A fine-structure doublet in a magnetic field: limits and scaling

Premises and scales

I take one electron with orbital angular momentum l ≥ 1 and spin 1/2 in a static uniform field B ≥ 0 along z:

H = ζ L·S + b(Lz + 2Sz), b = μB B.

Angular momenta are in units of ħ, and ζ > 0 is constant. The model has a single orbital shell, a fixed spinless nucleus and no diamagnetic term. The spin g factor is 2 until I vary it below.

At B = 0 the level j = l + 1/2 lies at ζl/2 and j = l − 1/2 at −ζ(l + 1)/2. The splitting is Δ = ζK, with K = l + 1/2. Since H is linear in the two energies ζ and b, each level is Δ times a function of the quantum numbers and of

x = b/Δ = B/B₀, B₀ = Δ/μB.

Every crossover field is therefore a pure number times B₀.

Levels at arbitrary field

H conserves m = mₗ + mₛ. The stretched states, m = ±K, have no partner, so

E = ζl/2 ± b(l + 1).

For |m| < K, I use the basis |mₗ, mₛ⟩ = |m − 1/2, +1/2⟩, |m + 1/2, −1/2⟩. With L·S = LzSz + (L₊S₋ + L₋S₊)/2, the diagonal elements are ζ(m − 1/2)/2 + b(m + 1/2) and −ζ(m + 1/2)/2 + b(m − 1/2), and the coupling is (ζ/2)√(K² − m²). With u = m/K and Pauli matrices σ, the block is

−ζ/4 + bm + (Δ/2)[(x + u)σz + √(1 − u²) σx].

Its eigenvalues are

E± = −ζ/4 + bm ± (1/2)√[ζ²(l + 1/2)² + 2ζmb + b²]
   = −ζ/4 + bm ± (Δ/2)R(x), R(x) = √(1 + 2ux + x²).

Because |u| < 1, R is positive and the two branches do not meet. I label them (j, m) by their zero-field origin, j = l ± 1/2.

Weak field, or large ζ

The binomial series gives R = 1 + ux + (1 − u²)x²/2 + O(x³), hence

E± = E±(0) + gⱼmb ± (1 − u²)b²/(4Δ) + O(b³/Δ²),

with the Landé factor gⱼ = 1 ± 1/(2l + 1). The leading correction pushes the two levels of equal m apart.

Strong field, or small ζ

The identity R(x) = xR(1/x) turns the same series into R = x + u + (1 − u²)/(2x) + O(1/x²). With mₛ = ±1/2 and mₗ = m ∓ 1/2,

E± = b(mₗ + 2mₛ) + ζmₗmₛ ± (1 − u²)Δ²/(4b) + O(Δ³/b²).

This is the Paschen–Back pattern, with its spin–orbit shift and a repulsion that decays as 1/B.

The crossover

R has branch points at x = −u ± i√(1 − u²), both of modulus 1. The weak-field series thus converges for x < 1 and the strong-field series for x > 1, whatever l and m.

The eigenvectors give the same boundary. The vector (x + u, √(1 − u²)) makes an angle θ with the σz axis, which falls from θ₀ = arccos u to zero as x grows. At x = 1 this vector is the sum of unit vectors at angles θ₀ and 0, so θ = θ₀/2. The weight of the other j in an eigenstate is

w = sin²[(θ₀ − θ)/2] = [1 − (1 + ux)/R]/2.

For m < 0 the gap ΔR has a minimum Δ√(1 − u²) at x = −u.

Crossings and the dependence on l

Levels of different m are uncoupled and can cross. I equate the descending stretched level, m = −K, to the lower branch with m = −K + k, where k = 1, …, 2l. This requires R = (2k + 1)x − 1. Squaring, inserting u = k/K − 1 and discarding the spurious root x = 0 leaves

bₖ = ζ(l + 1)/(k + 1), xₖ = [1 + 1/(2l + 1)]/(k + 1).

Here (2k + 1)xₖ > 1, so these roots solve the unsquared equation.

The lowest of them is x = 1/(2l + 1) + 1/(2l + 1)², and the highest is x = 1/2 + 1/(4l + 2). At large l and fixed ζ the first of these crossings tends to b = ζ/2, while the mixing crossover b = ζ(l + 1/2) grows without bound. The two scales separate by a factor approaching 2l.

At the other end, l = 1, the ²P level (3/2, −3/2) crosses (1/2, +1/2) at

b = 2ζ/3 = (4/9)Δ,

and crosses (1/2, −1/2) at b = (2/3)Δ. At the first crossing R = 11/9, E = −5Δ/9 and w = 1/33, and the slopes dE/dB differ by (24/11)μB.

The weak-field series locates this crossing through

1/3 − 2x = −2/3 + x/3 − 2x²/9.

Dropping the quadratic term gives x = 3/7, which is 3.6 % too low. Keeping it gives x = 0.4477, which is 0.72 % too high.

For a general spin factor g near 2, Lz + gSz = Jz + (g − 1)Sz. The argument of R becomes (g − 1)x and the stretched slope becomes l + g/2, so the same steps give bₖ = ζ(l + g/2)/(k + g − 1). The first ²P crossing moves to

x = (2 + g)/[3(1 + g)] = (4/9)[1 − (g − 2)/12 + …].

Numbers for a model of Li 2p

I take l = 1 and an assumed splitting Δ/h = 10.05 GHz; the following numbers belong to this model. Then ζ/h = 6.70 GHz and B₀ = 0.718 T.

The m = −1/2 gap is smallest at 0.239 T, where it is 9.48 GHz. The fine-structure crossing lies at 0.3191 T, with a relative slope of 30.5 GHz/T, and the second crossing at 0.4787 T. The free-electron value g = 2.00232 lowers the first by 0.062 mT.

For (1/2, +1/2) the truncated series are E/Δ = −2/3 + x/3 − 2x²/9 (weak) and E/Δ = −1/3 − 2/(9x) (strong). They compare with the closed form as follows, with E/h in GHz:

x | B (T) | closed form | weak | strong
0.2 | 0.144 | -6.11 | -6.12 | -14.52
1 | 0.718 | -4.86 | -5.58 | -5.58
5 | 3.59 | -3.77 | -45.78 | -3.80

At x = 1 the two truncations coincide, as R(x) = xR(1/x) requires, and both lie 0.73 GHz below the closed form.

The energy E/h of the three levels (j, m) that take part in the crossings is plotted against B for l = 1 and Δ/h = 10.05 GHz, together with the weak-field series for (1/2, +1/2). The stretched level (3/2, −3/2) falls linearly through (1/2, +1/2) at 0.3191 T and through (1/2, −1/2) at 0.4787 T. The series still lies close to the closed form at the first crossing, but bends away below it as B approaches and passes B₀ = 0.718 T.

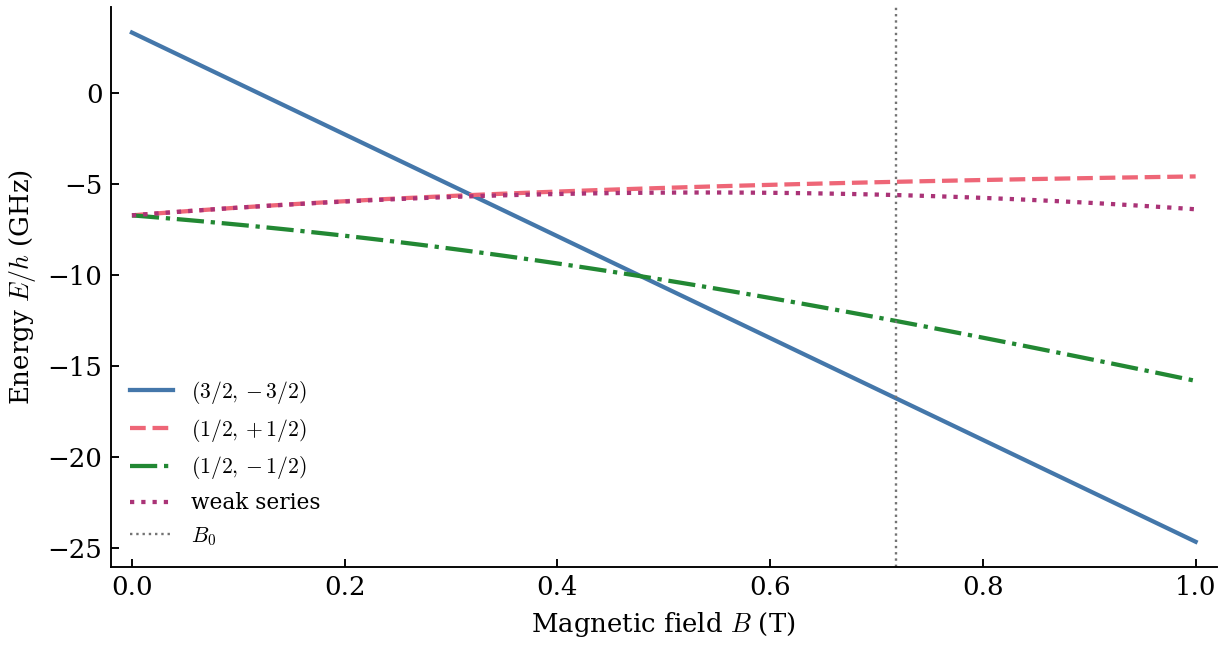

